\section*{Surface amplitude of a photocarrier wave}

\textbf{Lecturer:} Light whose intensity is modulated at angular frequency $\omega$ creates electron--hole pairs in implanted, unannealed silicon. The pair density then oscillates at $\omega$ too, and its complex amplitude at the surface is
\begin{equation}
n(0)=\frac{aP}{(a+\sigma)(D\sigma+S)},\qquad
\sigma=\sqrt{\frac{1+i\omega\tau}{D\tau}} .
\label{result}
\end{equation}
Here $P$ is the amplitude of the absorbed photon flux, $a$ the absorption coefficient, $D$ the pair diffusivity, $\tau$ the bulk lifetime and $S$ the surface recombination velocity.

\textbf{Student:} I object before we start. Implanted silicon has a damaged layer on top. Your formula has one $D$ and one $\tau$ for the whole depth.

\textbf{Lecturer:} Then we choose the origin to suit. Put $x=0$ at the inner edge of the damaged layer, with $x$ increasing into the wafer. The region $x>0$ is taken as uniform crystal. The damaged layer enters through one number: it consumes pairs at the rate $S\,n(0)$ per unit area, with $S\ge 0$ real and independent of frequency. So $n(0)$ is the amplitude at that inner edge.

\textbf{Student:} And the light absorbed inside the damaged layer?

\textbf{Lecturer:} We assume that pairs created there do not enter $x>0$. Accordingly, $P$ counts the photons absorbed at $x>0$, each of which is assumed to create one pair.

\subsection*{The common model}

\textbf{Lecturer:} Illumination is uniform across the surface, so the density depends on $x$ and time $t$. The two carrier types move together with a single excess density $N(x,t)$, and $D$, $\tau$ and $S$ do not depend on it. Diffusion, bulk recombination and generation give
\begin{equation}
\frac{\partial N}{\partial t}=D\frac{\partial^2N}{\partial x^2}-\frac{N}{\tau}+G(x,t).
\label{transport}
\end{equation}
The equation is linear, so the steady part and the oscillating part separate. I write the oscillating parts of $N$ and $G$ as $\mathrm{Re}[n(x)e^{i\omega t}]$ and $\mathrm{Re}[g(x)e^{i\omega t}]$, with $P$ real and positive and
\begin{equation}
g(x)=aPe^{-ax},\qquad \int_0^\infty g(x)\,dx=P .
\label{source}
\end{equation}
The time derivative becomes a factor $i\omega$. Since $1/\tau+i\omega=D\sigma^2$, equation (\ref{transport}) turns into
\begin{equation}
D\,n''(x)-D\sigma^2n(x)+aPe^{-ax}=0 .
\label{ode}
\end{equation}

\textbf{Student:} A square root has two signs. Which one is $\sigma$?

\textbf{Lecturer:} The root with positive real part. For $\omega\ge 0$, the number $1+i\omega\tau$ has an argument from $0$ up to, but not including, $\pi/2$. Its root therefore has an argument $\arg\sigma$ with $0\le\arg\sigma<\pi/4$, and $e^{-\sigma x}$ decays into the wafer.

\textbf{Student:} I would have written the surface condition as $-Dn'(0)=Sn(0)$, because diffusion current carries a minus sign.

\textbf{Lecturer:} The minus sign belongs to the flux in the direction of increasing $x$, which is $-Dn'$. The damaged layer lies on the other side, so the flux into it is $+Dn'(0)$. Hence
\begin{equation}
D\,n'(0)=S\,n(0).
\label{bc}
\end{equation}
Finally, ``thick'' means that the crystal fills $x>0$ and that $n$ and $n'$ stay bounded as $x\to\infty$.

\subsection*{First derivation: solve for the depth profile}

\textbf{Lecturer:} Without the source, equation (\ref{ode}) has the solutions $e^{-\sigma x}$ and $e^{+\sigma x}$. The second is unbounded, so it is excluded. Suppose first that $\sigma\ne a$. A multiple of $e^{-ax}$ can then balance the source, and we write
\begin{equation}
n(x)=Ae^{-\sigma x}+Be^{-ax}.
\label{trial}
\end{equation}
The first term satisfies the equation without source. For the second, comparing the coefficients of $e^{-ax}$ gives
\begin{equation}
Da^2B-D\sigma^2B+aP=0
\quad\Longrightarrow\quad
B=\frac{aP}{D(\sigma^2-a^2)} .
\label{B}
\end{equation}
The surface condition (\ref{bc}) fixes $A$:
\begin{equation}
-D(\sigma A+aB)=S(A+B)
\quad\Longrightarrow\quad
A=-B\,\frac{Da+S}{D\sigma+S} .
\label{A}
\end{equation}

\textbf{Student:} Can $D\sigma+S$ vanish?

\textbf{Lecturer:} No. Its real part is $D\,\mathrm{Re}\,\sigma+S$, which is positive. The full profile is
\begin{equation}
n(x)=\frac{aP}{D(\sigma^2-a^2)}
\left[e^{-ax}-\frac{Da+S}{D\sigma+S}\,e^{-\sigma x}\right].
\label{profile}
\end{equation}
At $x=0$ the bracket equals $D(\sigma-a)/(D\sigma+S)$. Therefore
\begin{equation}
n(0)=\frac{aP}{D(\sigma-a)(\sigma+a)}\,
\frac{D(\sigma-a)}{D\sigma+S}
=\frac{aP}{(a+\sigma)(D\sigma+S)} ,
\label{first}
\end{equation}
which is equation (\ref{result}).

\textbf{Student:} You cancelled $\sigma-a$. What if it is zero?

\textbf{Lecturer:} For $\omega>0$ it cannot be zero, because $\sigma$ has a positive imaginary part while $a$ is real. At $\omega=0$ the two can coincide. The balancing term is then a multiple of $xe^{-ax}$, and the solution is
\begin{equation}
n(x)=\frac{P}{2D}\left[x+\frac{D}{Da+S}\right]e^{-ax}.
\label{degenerate}
\end{equation}
To verify it, note that $D(d^2/dx^2-a^2)$ acting on $xe^{-ax}$ gives $-2Dae^{-ax}$. The prefactor turns this into $-aPe^{-ax}$, which cancels the source. At the surface, $n(0)=P/[2(Da+S)]$ and
\begin{equation}
Dn'(0)=\frac P2-\frac{PDa}{2(Da+S)}=\frac{PS}{2(Da+S)}=Sn(0).
\end{equation}
Equation (\ref{result}) with $\sigma=a$ gives the same $n(0)$.

\subsection*{Second derivation: weight the equation}

\textbf{Student:} You found a whole profile and threw away all of it except one point. That seems wasteful.

\textbf{Lecturer:} Then let us find that point without the profile. Take the weight $\phi(x)=e^{-\sigma x}$, which obeys $\phi''=\sigma^2\phi$. Multiply equation (\ref{ode}) by $\phi$ and integrate over the crystal:
\begin{equation}
D\int_0^\infty\phi\,(n''-\sigma^2n)\,dx
+\int_0^\infty\phi\,g\,dx=0 .
\label{weighted}
\end{equation}
Two integrations by parts move the derivatives from $n$ to $\phi$:
\begin{equation}
\int_0^\infty\phi\,n''\,dx
=\Big[\phi\,n'-\phi'n\Big]_0^\infty
+\int_0^\infty\phi''n\,dx .
\label{parts}
\end{equation}
The last integral equals $\sigma^2\int_0^\infty\phi\,n\,dx$, so it cancels the term $-\sigma^2n$ in equation (\ref{weighted}). The unknown profile has dropped out.

\textbf{Student:} The bracket still contains the profile at infinity.

\textbf{Lecturer:} There, $\phi$ and $\phi'$ tend to zero while $n$ and $n'$ are bounded, so the upper limit contributes nothing. At the lower limit $\phi(0)=1$ and $\phi'(0)=-\sigma$. With the surface condition (\ref{bc}),
\begin{equation}
D\Big[\phi\,n'-\phi'n\Big]_0^\infty
=-Dn'(0)-D\sigma n(0)
=-(S+D\sigma)\,n(0).
\label{edge}
\end{equation}
Equation (\ref{weighted}) has become
\begin{equation}
(D\sigma+S)\,n(0)=\int_0^\infty e^{-\sigma x}g(x)\,dx .
\label{general}
\end{equation}
For the exponential source the integral is
\begin{equation}
\int_0^\infty aPe^{-(a+\sigma)x}\,dx=\frac{aP}{a+\sigma},
\label{overlap}
\end{equation}
and division by $D\sigma+S$ gives equation (\ref{result}) again. The case $\sigma=a$ needs no separate treatment here.

\textbf{Student:} So the two factors in the denominator have separate origins?

\textbf{Lecturer:} Yes. The factor $a+\sigma$ comes from the overlap of the generation depth with the weight. The factor $D\sigma+S$ comes from the surface, and it stays the same for any source in equation (\ref{general}).

\subsection*{What each route assumes}

\textbf{Student:} Both routes start from equation (\ref{ode}). If that equation is wrong, their agreement proves nothing about the wafer.

\textbf{Lecturer:} Agreed. The derivations are independent as mathematics, and they share the physical premises:
\begin{itemize}
\item uniform illumination across the surface and a uniform crystal at $x>0$;
\item a single pair density, with $D$, $\tau$ and $S$ independent of it;
\item one pair per absorbed photon, with no pairs entering from the damaged layer;
\item a damaged layer described by a real, constant $S\ge0$;
\item bounded $n$ and $n'$ deep in the crystal.
\end{itemize}
The first route uses in addition the exponential form of the source, because the trial solution (\ref{trial}) is built on it. It treats $\sigma=a$ separately. In return it constructs the solution, and so proves that one exists.

The second route assumes that a bounded solution exists and determines its surface value. It needs a source for which the integral in equation (\ref{general}) converges. The exponential form enters at the last step, equation (\ref{overlap}).

\textbf{Student:} Give me a check that uses neither method.

\textbf{Lecturer:} Count pairs. Integrating equation (\ref{ode}) over the crystal requires
\begin{equation}
D\sigma^2\int_0^\infty n\,dx+S\,n(0)=P ,
\label{balance}
\end{equation}
because $n'$ vanishes at infinity for the profile (\ref{profile}). Integrating that profile directly gives
\begin{equation}
D\sigma^2\int_0^\infty n\,dx
=\frac{P\,[D\sigma(a+\sigma)+S\sigma]}{(a+\sigma)(D\sigma+S)} .
\end{equation}
Adding $Sn(0)$ puts $aPS$ into the numerator, which becomes $P(a+\sigma)(D\sigma+S)$. The sum is $P$, as required.

\subsection*{Amplitude and phase for an implanted wafer}

\textbf{Student:} More damage should trap the carriers longer. I expect a larger phase lag.

\textbf{Lecturer:} In this model, damage raises $S$. Let $\theta$ be the lag of the density behind the photon flux. Since $n(0)$ carries the phase $-\theta$,
\begin{equation}
\theta=\arg(a+\sigma)+\arg(D\sigma+S).
\label{lag}
\end{equation}
For $\omega>0$, raising $S$ adds to the real part of $D\sigma+S$ and leaves its imaginary part unchanged. Its argument falls, so the lag falls. Its modulus rises, so the amplitude falls as well. Each of the two arguments is below $\pi/4$, hence $\theta<\pi/2$.

\textbf{Student:} Numbers, please.

\textbf{Lecturer:} The wafer is at 300 K. The light has a wavelength of 670 nm, and the irradiance absorbed at $x>0$ has a modulation amplitude of 10 W/cm$^2$ at 1 MHz. The photon energy is 1.85 eV. It exceeds the compiled silicon band gap of 1.12 eV at this temperature (Dahvyd Wing, 2021), so energy conservation permits absorption across the gap. Dividing the irradiance by the photon energy gives $P=$ 3.37 × 10¹⁹ cm$^{-2}$\,s$^{-1}$.

For the model I assume $D=$ 10 cm$^2$/s, $\tau=$ 10 $\mu$s and $a=$ 3000 cm$^{-1}$. These give $\mathrm{Re}\,\sigma=$ 565 cm$^{-1}$ and $\mathrm{Im}\,\sigma=$ 556 cm$^{-1}$. Three assumed values of $S$ stand for increasing damage:

\begin{center}
\begin{tabular}{ccc}
$S$ (cm/s) & $|n(0)|$ (cm$^{-3}$) & $\theta$ (degrees)\\
\hline
1000 & 3.24 × 10¹⁵ & 48.8\\
10000 & 1.69 × 10¹⁵ & 28.4\\
100000 & 2.65 × 10¹⁴ & 11.9
\end{tabular}
\end{center}

Both columns fall as $S$ rises.

\textbf{Student:} Could I run it backwards and obtain $S$ from a lag?

\textbf{Lecturer:} Yes, if $D$, $\tau$ and $a$ are known. Subtract the absorption part, $\psi=\theta-\arg(a+\sigma)$. What remains is the argument of $D\sigma+S$, so
\begin{equation}
\tan\psi=\frac{D\,\mathrm{Im}\,\sigma}{D\,\mathrm{Re}\,\sigma+S}
\quad\Longrightarrow\quad
S=D\left(\frac{\mathrm{Im}\,\sigma}{\tan\psi}-\mathrm{Re}\,\sigma\right).
\label{inverse}
\end{equation}
The flux $P$ has cancelled. Take a made-up reading of $\theta=$ 30 degrees for the carrier density. With the same assumed parameters it gives $\psi=$ 21.1 degrees and $S=$ 8730 cm/s. This $S$ belongs to the model. Put back into equation (\ref{lag}), it reproduces the reading.

The lag $\theta$ of the carrier density is plotted against $S$ at 1 MHz, with $D=$ 10 cm$^2$/s, $\tau=$ 10 $\mu$s and $a=$ 3000 cm$^{-1}$ held fixed. It falls towards the absorption part $\arg(a+\sigma)$ as $S$ rises, and it crosses the reading of 30 degrees at the $S$ just found. The curve flattens at both ends, so a reading there would fix $S$ much less sharply.

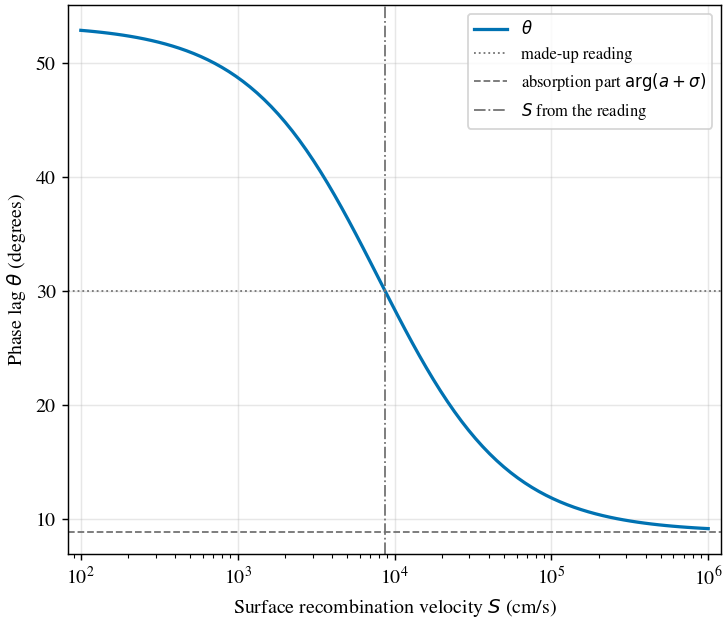

